# Appendix A. The two-group and bond-polarisability model of Raman optical activity

## A.1 Premises and conventions

Raman optical activity is expressed here by the circular intensity difference

$$\Delta=\frac{I^R-I^L}{I^R+I^L},\tag{A1}$$

where $I^R$ and $I^L$ are the intensities scattered into one Raman band for right and left circularly polarised incident light. The incident field is the real part of $E_0\,\mathbf e\exp[i(k\,\mathbf n\cdot\mathbf r-\omega t)]$, with $\mathbf n=\hat{\mathbf z}$ and $k=\omega/c=2\pi/\lambda$. The polarisation vector is $\mathbf e=(\hat{\mathbf x}\mp i\hat{\mathbf y})/\sqrt2$, the upper sign denoting right circular light. Greek subscripts are Cartesian and are summed when repeated, and $\varepsilon_{\mu\nu\rho}$ is the Levi-Civita symbol.

The premises are as follows.

1. The molecules scatter independently, are randomly oriented and have a fixed conformation.
2. The light is far from resonance, so that Placzek's theory applies and the Raman polarisability is real and symmetric. The scattered frequency is set equal to $\omega$.
3. A molecule consists of groups or bonds $j$ at positions $\mathbf r_j$, which respond to the incident field without polarising one another. Each is axially symmetric about a unit vector $\mathbf u_j$ and achiral, with mirror planes containing $\mathbf u_j$.
4. A vibration changes each group through a local stretching coordinate $S_j$, which preserves this symmetry and leaves $\mathbf r_j$ and $\mathbf u_j$ fixed.
5. The molecule is small compared with $\lambda$, and intensities are expanded to first order in $k$ times its dimensions.

For the fundamental of a normal coordinate $Q$, the Raman tensor $\boldsymbol\alpha_j$ of group $j$ is the derivative of its polarisability with respect to $S_j$, multiplied by $(\partial S_j/\partial Q)\langle1|Q|0\rangle$. Axial symmetry gives it the form

$$\boldsymbol\alpha_j=a_j\mathbf 1+b_j\left(\mathbf u_j\mathbf u_j-\tfrac13\mathbf 1\right),\tag{A2}$$

with mean $a_j$ and anisotropy $b_j$. The molecular tensor $\boldsymbol\alpha=\sum_j\boldsymbol\alpha_j$ has the invariants

$$\alpha=\tfrac13\alpha_{\mu\mu},\qquad \beta^2=\tfrac12\left(3\alpha_{\mu\nu}\alpha_{\mu\nu}-\alpha_{\mu\mu}\alpha_{\nu\nu}\right).\tag{A3}$$

## A.2 The optical activity tensors

The electric dipole–magnetic dipole tensor $G'$ and the electric dipole–quadrupole tensor $A$ are defined by the induced dipole moment

$$d_\mu=\alpha_{\mu\nu}E_\nu+\frac1\omega G'_{\mu\nu}\dot B_\nu+\frac13A_{\mu\nu\rho}\nabla_\nu E_\rho,\tag{A4}$$

where the fields are taken at the origin and $A$ is symmetric and traceless in its last two indices.

A group may have tensors $G'_j$ and $A_j$ of its own, referred to $\mathbf r_j$. By premise 5 they enter the intensity through products with $\boldsymbol\alpha$, and the orientational average of such a product pairs irreducible parts of equal weight (angular momentum). The symmetric tensor $\boldsymbol\alpha$ has weights 0 and 2. The parts of these weights in $G'_j$, and the part of weight 2 in $A_j$, which has none of weight 0, are pseudotensors. Axial symmetry makes them multiples of $\mathbf 1$ or of $\mathbf u_j\mathbf u_j-\tfrac13\mathbf 1$. A mirror plane containing $\mathbf u_j$ leaves these forms unchanged but reverses the sign of a pseudotensor, so the multiples vanish. Each group can therefore be treated as a point dipole $\boldsymbol\alpha_j\mathbf E(\mathbf r_j)$.

Expanding the field about the origin gives

$$d_\mu=\sum_j\alpha_{j,\mu\sigma}\left(E_\sigma+r_{j,\rho}\nabla_\rho E_\sigma\right).$$

By Faraday's law the antisymmetric part of $\nabla_\rho E_\sigma$ is $-\tfrac12\varepsilon_{\nu\rho\sigma}\dot B_\nu$, and the symmetric part is traceless because $\nabla\cdot\mathbf E=0$. Comparison with (A4) yields

$$G'_{\mu\nu}=-\frac\omega2\sum_j\varepsilon_{\nu\rho\sigma}\,r_{j,\rho}\,\alpha_{j,\mu\sigma},\tag{A5}$$

$$A_{\mu\nu\rho}=\sum_j\left(\tfrac32r_{j,\nu}\alpha_{j,\mu\rho}+\tfrac32r_{j,\rho}\alpha_{j,\mu\nu}-r_{j,\sigma}\alpha_{j,\mu\sigma}\delta_{\nu\rho}\right).\tag{A6}$$

## A.3 The invariants

The three optical activity invariants, each of which can have either sign, are defined as

$$\alpha G'=\tfrac19\alpha_{\mu\mu}G'_{\nu\nu},\qquad \beta(G')^2=\tfrac12\left(3\alpha_{\mu\nu}G'_{\mu\nu}-\alpha_{\mu\mu}G'_{\nu\nu}\right),\qquad \beta(A)^2=\tfrac\omega2\,\alpha_{\mu\nu}\varepsilon_{\mu\rho\sigma}A_{\rho\sigma\nu}.$$

The trace of (A5) contracts $\varepsilon$ with a symmetric tensor, so $G'_{\nu\nu}=0$. For the other two invariants, introduce the pair vector

$$v_{jl,\tau}=\varepsilon_{\nu\sigma\tau}\,\alpha_{j,\mu\nu}\,\alpha_{l,\mu\sigma},\qquad \mathbf v_{jl}=-\mathbf v_{lj}=b_jb_l\,(\mathbf u_j\cdot\mathbf u_l)\,\mathbf u_j\times\mathbf u_l .$$

The explicit form follows from (A2), because every term of $\boldsymbol\alpha_j\boldsymbol\alpha_l$ that contains a unit tensor is symmetric and is removed by $\varepsilon$.

Inserting (A5) gives $\beta(G')^2=\tfrac34\omega\sum_{j,l}\mathbf v_{jl}\cdot\mathbf r_l$. In $\varepsilon_{\mu\rho\sigma}A_{\rho\sigma\nu}$, the second term of (A6) vanishes by the symmetry of $\boldsymbol\alpha_j$. The third is antisymmetric in $\mu,\nu$ and vanishes against $\alpha_{\mu\nu}$. The first gives $\beta(A)^2=\tfrac34\omega\sum_{j,l}\mathbf v_{jl}\cdot\mathbf r_l$, the same sum. Combining the terms $(j,l)$ and $(l,j)$, with $\mathbf R_{jl}=\mathbf r_l-\mathbf r_j$, we obtain

$$\alpha G'=0,\qquad \beta(G')^2=\beta(A)^2=\tfrac34\,\omega T,\tag{A7}$$

$$T=\sum_{j<l}T_{jl},\qquad T_{jl}=\mathbf v_{jl}\cdot\mathbf R_{jl}=b_jb_l\,(\mathbf u_j\cdot\mathbf u_l)\,(\mathbf u_j\times\mathbf u_l)\cdot\mathbf R_{jl}.\tag{A8}$$

The pseudoscalar $T$ is independent of the origin. It is also unchanged when any $\mathbf r_j$ is moved along its own axis, since $\mathbf u_j$ is perpendicular to $\mathbf u_j\times\mathbf u_l$.

## A.4 The scattered intensities

Let the light be observed along $\mathbf n'$, at a scattering angle $\xi$, through a linear analyser with real unit vector $\mathbf s\perp\mathbf n'$. Group $j$ is driven with the phase factor $\exp(ik\,\mathbf n\cdot\mathbf r_j)$, and its far field carries the further factor $\exp(-ik\,\mathbf n'\cdot\mathbf r_j)$. Apart from a constant, the amplitude is

$$F=\sum_jf_j\,e^{i\mathbf q\cdot\mathbf r_j},\qquad f_j=\mathbf s\cdot\boldsymbol\alpha_j\cdot\mathbf e,\qquad \mathbf q=k(\mathbf n-\mathbf n').$$

With angle brackets for the orientational average, the intensity to first order is

$$I=\langle|F|^2\rangle=\langle|\mathbf s\cdot\boldsymbol\alpha\cdot\mathbf e|^2\rangle-i\sum_{j,l}\langle f_jf_l^*\,\mathbf q\cdot\mathbf R_{jl}\rangle.\tag{A9}$$

**Zeroth order.** The average of $\alpha_{\mu\nu}\alpha_{\rho\sigma}$ is an isotropic tensor, symmetric in each index pair. Its two coefficients are fixed by the contractions in (A3):

$$\langle\alpha_{\mu\nu}\alpha_{\rho\sigma}\rangle=\alpha^2\delta_{\mu\nu}\delta_{\rho\sigma}+\frac{\beta^2}{15}\left(\delta_{\mu\rho}\delta_{\nu\sigma}+\delta_{\mu\sigma}\delta_{\nu\rho}-\tfrac23\delta_{\mu\nu}\delta_{\rho\sigma}\right).$$

The first term of (A9) is thus $\alpha^2|\mathbf s\cdot\mathbf e|^2+\beta^2(3+|\mathbf s\cdot\mathbf e|^2)/45$. It is the same for both circular polarisations, for which $|\mathbf s\cdot\mathbf e|^2=\tfrac12[1-(\mathbf s\cdot\mathbf n)^2]$.

**First order.** Two symmetric tensors (weights 0 and 2) and a vector (weight 1) couple to a rotational scalar in one way, through the weights 2, 2 and 1. Their average therefore has a single coefficient:

$$\langle\alpha_{j,\mu\nu}\alpha_{l,\rho\sigma}R_{jl,\tau}\rangle=\frac{T_{jl}}{30}\left(\delta_{\mu\rho}\varepsilon_{\nu\sigma\tau}+\delta_{\mu\sigma}\varepsilon_{\nu\rho\tau}+\delta_{\nu\rho}\varepsilon_{\mu\sigma\tau}+\delta_{\nu\sigma}\varepsilon_{\mu\rho\tau}\right).$$

The coefficient follows by contraction with $\delta_{\mu\rho}\varepsilon_{\nu\sigma\tau}$, which turns the left side into $T_{jl}$ and the bracket into $18+6+6+0=30$. Contracting instead with $s_\mu e_\nu s_\rho e^*_\sigma q_\tau$, and writing $\mathbf w=\mathbf e\times\mathbf e^*$, gives

$$\begin{aligned}\langle f_jf_l^*\,\mathbf q\cdot\mathbf R_{jl}\rangle&=\frac{T_{jl}}{30}\,\mathbf q\cdot\left[\mathbf w+(\mathbf s\cdot\mathbf e^*)\,\mathbf e\times\mathbf s+(\mathbf s\cdot\mathbf e)\,\mathbf s\times\mathbf e^*\right]\\&=\frac{T_{jl}}{30}\left[2\,\mathbf q\cdot\mathbf w-(\mathbf s\cdot\mathbf w)(\mathbf s\cdot\mathbf q)\right].\end{aligned}$$

The second line uses the fact that the last two terms in the first bracket add to $-\mathbf s\times(\mathbf s\times\mathbf w)=\mathbf w-\mathbf s(\mathbf s\cdot\mathbf w)$.

Now $\mathbf w=\pm i\mathbf n$ for right and left circular light, so this term changes sign with the polarisation. Further, $\mathbf q\cdot\mathbf n=k(1-\cos\xi)$, $\mathbf s\cdot\mathbf q=k\,\mathbf s\cdot\mathbf n$ and $\sum_{j,l}T_{jl}=2T$. Hence

$$I^R-I^L=\frac{2kT}{15}\left[2(1-\cos\xi)-(\mathbf s\cdot\mathbf n)^2\right],\tag{A10}$$

$$I^R+I^L=\frac1{45}\left\{(45\alpha^2+\beta^2)\left[1-(\mathbf s\cdot\mathbf n)^2\right]+6\beta^2\right\}.\tag{A11}$$

## A.5 Forward, backward and right-angle scattering

At $\xi=0$ and $180^\circ$ every analyser has $\mathbf s\cdot\mathbf n=0$, so $\Delta$ is the same with or without one. For right-angle scattering along $y$, the polarised ratio $\Delta_x$ has $\mathbf s=\hat{\mathbf x}$ and the depolarised ratio $\Delta_z$ has $\mathbf s=\hat{\mathbf z}$. Dividing (A10) by (A11), with $kT=4\beta(G')^2/(3c)$ from (A7), gives

$$\boxed{\Delta(0^\circ)=0,\qquad \Delta(180^\circ)=2\Delta_x=\frac{32\,\beta(G')^2}{c\,(45\alpha^2+7\beta^2)}}\tag{A12}$$

$$\Delta_z=\frac{4\,\beta(G')^2}{3c\,\beta^2}=\frac{kT}{\beta^2}.\tag{A13}$$

These results hold for any number of groups that satisfy premises 1–5. The forward difference vanishes because $\mathbf q=0$ there, so that all groups scatter without a relative path difference.

## A.6 Two like groups

Take two like groups joined by a link of length $R$, each making an angle $\gamma$ with the link as seen from its own end. In a right-handed molecular frame,

$$\mathbf R_{12}=(0,0,R),\quad \mathbf u_1=(\sin\gamma,\,0,\,\cos\gamma),\quad \mathbf u_2=(\sin\gamma\cos\theta,\,\sin\gamma\sin\theta,\,-\cos\gamma).$$

A positive twist $\theta$ is a right-handed rotation about the link (helicity $P$). It follows that

$$p\equiv\mathbf u_1\cdot\mathbf u_2=\sin^2\gamma\cos\theta-\cos^2\gamma,\qquad (\mathbf u_1\times\mathbf u_2)\cdot\mathbf R_{12}=R\sin^2\gamma\sin\theta.$$

Assume that the two stretches couple to each other but to no other coordinate, and that they give two resolved bands. A twofold axis exchanges the groups, so the normal coordinates are proportional to $S_1\pm S_2$. From here on, the upper sign denotes the in-phase mode and the lower sign the out-of-phase mode. Then $a_2=\pm a_1\equiv\pm a$ and $b_2=\pm b_1\equiv\pm b$, and the vibrational amplitude common to $a$ and $b$ cancels in $\Delta$.

By (A3), $\beta^2$ is $\tfrac32$ times the sum of the squared elements of the traceless part of $\boldsymbol\alpha$. The double contraction of $\mathbf u_j\mathbf u_j-\tfrac13\mathbf 1$ with $\mathbf u_l\mathbf u_l-\tfrac13\mathbf 1$ is $(\mathbf u_j\cdot\mathbf u_l)^2-\tfrac13$. Therefore

$$\alpha_+=2a,\qquad\alpha_-=0,\qquad\beta_\pm^2=b^2\left[2\pm(3p^2-1)\right],\qquad T_\pm=\pm b^2Rp\sin^2\gamma\sin\theta.$$

For $b\neq0$ and $p^2\neq1$, (A13) becomes

$$\Delta_z^+=\frac{2\pi R}{\lambda}\,\frac{p\sin^2\gamma\sin\theta}{1+3p^2},\qquad \Delta_z^-=-\frac{2\pi R}{\lambda}\,\frac{p\sin^2\gamma\sin\theta}{3(1-p^2)},\tag{A14}$$

and (A12) gives

$$\Delta_x^+=\frac{12b^2(1+3p^2)}{180a^2+7b^2(1+3p^2)}\,\Delta_z^+,\qquad \Delta_x^-=\frac{12}{7}\,\Delta_z^-.\tag{A15}$$

For groups perpendicular to the link, $\gamma=90^\circ$ and $p=\cos\theta$. Then $p\sin\theta=\tfrac12\sin2\theta$, $1+3p^2=\tfrac12(5+3\cos2\theta)$ and $1-p^2=\tfrac12(1-\cos2\theta)$, so that

$$\boxed{\Delta_z^+=\frac{2\pi R\sin2\theta}{\lambda\,(5+3\cos2\theta)},\qquad \Delta_z^-=-\frac{2\pi R\sin2\theta}{3\lambda\,(1-\cos2\theta)}}\tag{A16}$$

The two bands form a couplet of opposite signs, and their depolarised ratios are independent of $a$ and $b$. Reflection of the molecule replaces $\theta$ by $-\theta$ and reverses every $\Delta$.

## A.7 Illustration: the C–Cl stretches of gauche 1,2-dichloroethane

Model the molecule as two C–Cl groups linked by the C–C bond and frozen in helicity $P$, in a randomly oriented sample. By the invariance noted after (A8), the groups may be placed at the carbon atoms. The assumed parameters are a link length $R$ = 0.15 nm, a twist $\theta$ = +60°, a C–C–Cl angle $\gamma$ = 110° and a ratio $b/a$ = 2; the results are those of this model.

At $\lambda$ = 532 nm the expansion parameter is $2\pi R/\lambda$ = 0.00177, and $p$ = 0.325. The first two rows below follow from (A14), and the last two from (A16) for perpendicular bonds with the same $R$ and $\theta$. The polarised and backward ratios follow from (A15) and (A12), and $\Delta(0^\circ)=0$ in every row.

| $\gamma$ | Mode | $\Delta_z$ | $\Delta_x$ | $\Delta(180^\circ)$ |
|---|---|---|---|---|
| 110° | in phase | 3.34 × 10⁻⁴ | 9.73 × 10⁻⁵ | 1.95 × 10⁻⁴ |
| 110° | out of phase | −1.64 × 10⁻⁴ | −2.81 × 10⁻⁴ | −5.62 × 10⁻⁴ |
| 90° | in phase | 4.38 × 10⁻⁴ | 1.61 × 10⁻⁴ | 3.22 × 10⁻⁴ |
| 90° | out of phase | −3.41 × 10⁻⁴ | −5.84 × 10⁻⁴ | −0.00117 |

Tilting the bonds from the perpendicular to $\gamma$ = 110° preserves the signs and reduces $\Delta_z^+$ and $\Delta_z^-$ to 0.76 and 0.48 of their perpendicular values. For the tilted bonds, the in-phase band has the larger $|\Delta_z|$, by a factor of 2.0, because $\beta_+^2<\beta_-^2$ for equal $b$. In backscattering the term $45\alpha_+^2$ enters the in-phase denominator, and the out-of-phase band has the larger $|\Delta|$, by a factor of 2.9. The $P$ conformer of the model thus gives a positive in-phase band and a negative out-of-phase band, and its mirror image, of helicity $M$, gives the same magnitudes with the signs reversed.

The plot below shows $\Delta_z$ of both bands against the twist $\theta$ at $R$ = 0.15 nm and $\lambda$ = 532 nm, from (A14) for tilted bonds with $\gamma$ = 110° and from (A16) for perpendicular bonds. The two bands have opposite signs and pass through zero together where $p=0$, at $\theta$ = 82° for the tilted bonds and at a right angle for the perpendicular ones. Beyond this twist the couplet is reversed although the helicity is still $P$, so its signs indicate the helicity only if the size of the twist is roughly known.

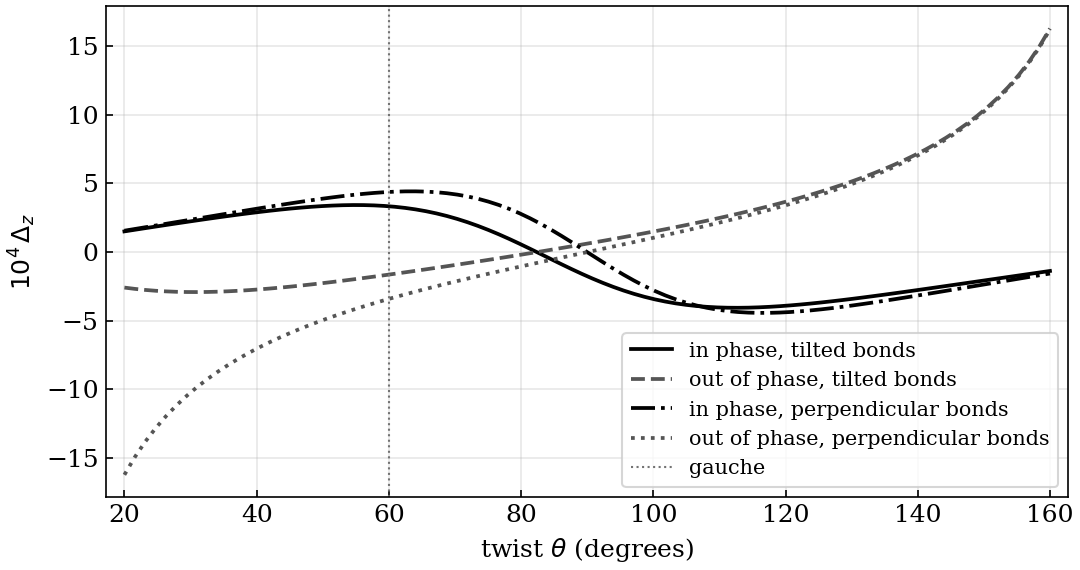

